## Magnetic voltage noise from the lossy susceptibility

A current-biased tunnel junction turns thermal motion of its free layer into a fluctuating voltage. The spectrum of this voltage follows from the absorptive part of the free layer's response to a magnetic field. The derivation has three parts: the dependence of resistance on moment, the relation between moment fluctuations and loss, and their combination.

### Premises and conventions

1. The reference layer is fixed and uniformly magnetized along the $x$ axis. The free layer has area $A$, thickness $t_F$ and saturation magnetization $M_s$. Its magnetization is uniform through the thickness but may vary across the area. Let $\theta(\mathbf r)$ be its local angle to $x$. The total moment along $x$ and its saturation value are
$$m=M_s t_F\int_A\cos\theta\,dA,\qquad m_s=M_s t_F A .$$
2. The local conductance per area is $g_0+g_1\cos\theta$, with constant $g_0$ and $g_1$.
3. The current $I$ is constant. It changes neither the equilibrium distribution nor the dynamics of the free layer.
4. The free layer and its surroundings form a classical system in equilibrium at temperature $T$, with Hamiltonian $H_0$. A small uniform field $B$ along $x$, added to any static bias field, changes the Hamiltonian to $H_0-mB$.
5. With $\delta m=m-\langle m\rangle$, the correlation function $C(t)=\langle\delta m(t)\,\delta m(0)\rangle$ tends to zero at long times and is absolutely integrable.

Harmonic quantities vary as $e^{-i\omega t}$, with $\omega=2\pi f>0$. The susceptibility $\chi(\omega)=dm/dB$ refers to the total moment, so its unit is J/T². The one-sided spectral density of a stationary quantity $y$ with correlation function $C_y$ is
$$S_y(f)=2\int_{-\infty}^{\infty}C_y(t)\,e^{i\omega t}\,dt,\qquad \int_0^\infty S_y(f)\,df=C_y(0).$$

### From moment to voltage

Integrating the local conductance over the area gives
$$G=g_0A+g_1\int_A\cos\theta\,dA=g_0A+g_1A\,\frac{m}{m_s}.$$
The resistance $R=1/G$ therefore depends on the magnetization pattern through $m$ alone, even when the free layer is not uniform across its area.

Let $R_P$ and $R_{AP}$ be the resistances at $m=m_s$ and $m=-m_s$, and let $r=(R_{AP}-R_P)/R_P$ be the magnetoresistance ratio. The two end values fix the constants:
$$g_0A=\frac{1}{2}\left(\frac1{R_P}+\frac1{R_{AP}}\right)=\frac{2+r}{2R_P(1+r)},\qquad
g_1A=\frac{1}{2}\left(\frac1{R_P}-\frac1{R_{AP}}\right)=\frac{r}{2R_P(1+r)} .$$
With $R_0=1/(g_0A)$ and $p=g_1/g_0=r/(2+r)$, the resistance becomes
$$R(m)=\frac{R_0}{1+p\,m/m_s},\qquad \left.\frac{dR}{dm}\right|_{m=0}=-\frac{pR_0}{m_s}.$$

For small fluctuations about the operating point, $V=IR(m)$ gives to first order
$$\delta V(t)=I\,\frac{dR}{dm}\,\delta m(t).$$
The factor in front of $\delta m$ is constant in time. The correlation function of $\delta V$ is thus $I^2(dR/dm)^2C(t)$, and
$$S_V(f)=I^2\left(\frac{dR}{dm}\right)^2S_m(f).$$
Here $S_V$ denotes the part of the voltage noise that comes from $\delta m$.

### From fluctuations to response

Hold a small constant field $B$ until the system is in equilibrium, and switch it off at $t=0$. With $\beta=1/(k_BT)$ and $\rho_0\propto e^{-\beta H_0}$, the distribution at the moment of switching is
$$\rho_B=\frac{\rho_0\,e^{\beta mB}}{\langle e^{\beta mB}\rangle}
=\rho_0\left[1+\beta B\,\delta m\right]+O(B^2).$$
The denominator supplies the subtraction of $\langle m\rangle$. For $t>0$ each initial state evolves under $H_0$. Averaging $\delta m(t)$ over the initial states gives, to first order in $B$,
$$\langle\delta m(t)\rangle_B=\beta B\,C(t).$$

The same decay can be written with the response function $\phi$, defined by
$$\langle\delta m(t)\rangle_B=\int_0^\infty\phi(s)\,B(t-s)\,ds .$$
In the switching protocol $B(t-s)$ equals $B$ for $s>t$ and vanishes for $s<t$. Hence
$$\langle\delta m(t)\rangle_B=B\int_t^\infty\phi(s)\,ds .$$
Equating the two expressions and differentiating with respect to $t$ gives
$$\phi(t)=-\beta\,\frac{dC}{dt},\qquad t>0 .$$

A harmonic field $B_0e^{-i\omega t}$ inserted into the definition of $\phi$ yields $\chi(\omega)=\int_0^\infty\phi(t)e^{i\omega t}dt$. Integration by parts, with $C(\infty)=0$, leads to
$$\chi(\omega)=\beta\left[C(0)+i\omega\int_0^\infty C(t)\,e^{i\omega t}\,dt\right].$$
Since $C$ is real, the imaginary part is
$$\operatorname{Im}\chi(\omega)=\beta\omega\int_0^\infty C(t)\cos\omega t\,dt .$$

Classical variables commute and the equilibrium state is stationary, so $C(-t)=C(t)$. The definition of the spectral density then reduces to a cosine integral over positive times:
$$S_m(f)=4\int_0^\infty C(t)\cos\omega t\,dt=\frac{4k_BT}{\omega}\operatorname{Im}\chi(\omega).$$
This is the classical fluctuation–dissipation theorem for the moment.

### Why the imaginary part measures loss

Write $\chi=\chi'+i\chi''$. In a real field $B_0\cos\omega t$ the moment responds as
$$\delta m=B_0(\chi'\cos\omega t+\chi''\sin\omega t).$$
The field does work at the rate $\partial H/\partial t=-m\,dB/dt$. The constant part of $m$ and the term with $\chi'$ average to zero over a period, which leaves
$$\overline P=\frac{1}{2}\,\omega B_0^2\,\chi''(\omega).$$
At a given frequency and temperature, the moment noise is thus proportional to the power that a weak field of fixed amplitude would deliver to the junction.

### Voltage noise and equivalent field noise

Combining the two spectral relations gives the result:
$$\boxed{S_V(f)=I^2\left(\frac{dR}{dm}\right)^2\frac{4k_BT}{\omega}\operatorname{Im}\chi(\omega),\qquad \omega=2\pi f .}$$

In a frequency band where $\operatorname{Im}\chi$ is constant, the spectrum falls as $1/f$. Where $\operatorname{Im}\chi$ is proportional to $\omega$, the spectrum is flat.

For a field sensor it is useful to refer the noise to the input. A field of amplitude $B_0$ at frequency $f$ produces a voltage of amplitude $|I\,dR/dm|\,|\chi|\,B_0$. The field spectrum that would produce the same $S_V$ is therefore
$$S_B(f)=\frac{S_V(f)}{I^2(dR/dm)^2|\chi|^2}
=\frac{4k_BT}{\omega}\,\frac{\operatorname{Im}\chi(\omega)}{|\chi(\omega)|^2}.$$
Current and resistance slope cancel. Under the stated premises, a larger current raises signal and magnetic noise by the same factor.

### Illustration: a model CoFeB/MgO/CoFeB sensor at 10 Hz

Consider a model field sensor with the layer sequence CoFeB/MgO/CoFeB at 300 K. Its operating point is $m=0$, and its bias voltage is $IR_0$ = 0.1 V. The following parameters are assumed:

| Assumed parameter | Value |
|---|---|
| Side of the square free layer | 20000 nm |
| Free-layer thickness $t_F$ | 3 nm |
| Saturation magnetization $M_s$ | 1.2 × 10⁶ A/m |
| Saturation field $B_s$ along $x$ | 5 mT |
| Magnetoresistance ratio $r$ | 1 |
| Fast relaxation time $\tau_1$ | 1 ns |
| Slow relaxation time $\tau_2$ | 10 ms |
| Slow fraction $w$ of the static susceptibility | 0.02 |

The static response is taken as $m=m_sB/B_s$ up to saturation, so $\chi_0=m_s/B_s$. The dynamic response is modelled by two relaxing contributions:
$$\chi(\omega)=\chi_0\left[\frac{1-w}{1-i\omega\tau_1}+\frac{w}{1-i\omega\tau_2}\right].$$
Its imaginary part is
$$\operatorname{Im}\chi(\omega)=\chi_0\left[\frac{(1-w)\,\omega\tau_1}{1+\omega^2\tau_1^2}+\frac{w\,\omega\tau_2}{1+\omega^2\tau_2^2}\right].$$

**Moment and susceptibility.** The dimensions give $m_s$ = 1.44 × 10⁻¹² J/T and $\chi_0$ = 2.88 × 10⁻¹⁰ J/T². At the chosen frequency, $\operatorname{Im}\chi$ = 2.59 × 10⁻¹² J/T². The ratio of the fast contribution to the slow one in $\operatorname{Im}\chi$ is 6.83 × 10⁻⁶. In this model the slow process thus dominates the noise at this frequency, although it supplies the smaller part of the static susceptibility.

**Small fluctuations.** At $\omega=0$ the relation for $\chi$ gives $C(0)=k_BT\chi_0$. The root-mean-square value of $\delta m/m_s$ is therefore
$$\sqrt{\frac{k_BT}{m_sB_s}},$$
which equals 7.58 × 10⁻⁴. Expanding $R(m)$ about $m=0$ shows that the quadratic term is smaller than the linear one by the factor $p|\delta m|/m_s$. At the root-mean-square fluctuation this factor is 2.53 × 10⁻⁴, below 1/100, which supports the linear expansion used for the voltage.

**Voltage noise.** With $p$ = 0.333, the conversion factor is $|I\,dR/dm|=pIR_0/m_s$. The boxed formula becomes
$$S_V=\left(\frac{pIR_0}{m_s}\right)^2\frac{4k_BT}{\omega}\operatorname{Im}\chi(\omega),$$
and its value is 3.67 × 10⁻¹³ V²/Hz. The square root of this density is

**$\sqrt{S_V}$ = 6.05 × 10⁻⁷ V/$\sqrt{\mathrm{Hz}}$ at 10 Hz.**

Two flat stretches joined by a steep fall make up the model spectrum $S_V(f)$, plotted here with its slow and fast parts at 300 K, $IR_0$ = 0.1 V and the assumed parameters of the table. The two parts are equal near 7.2 kHz: below this frequency the slow process dominates the noise, and above it the fast process does.

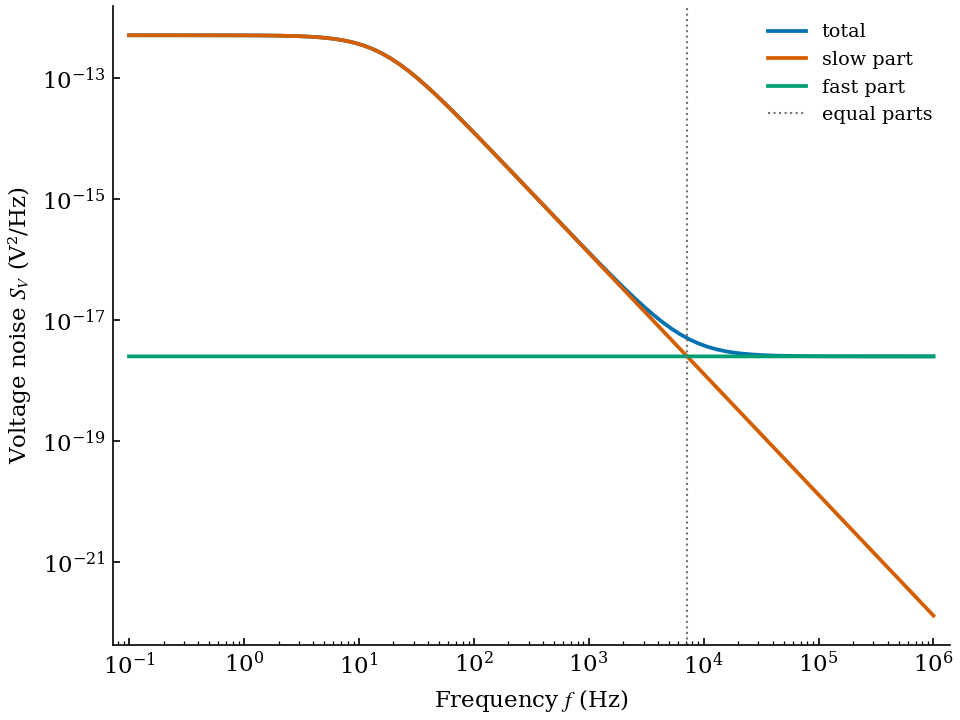

Dividing by the magnitude of the field response gives the equivalent field noise of the model sensor, $\sqrt{S_B}$ = 9.13 × 10⁻⁸ T/$\sqrt{\mathrm{Hz}}$.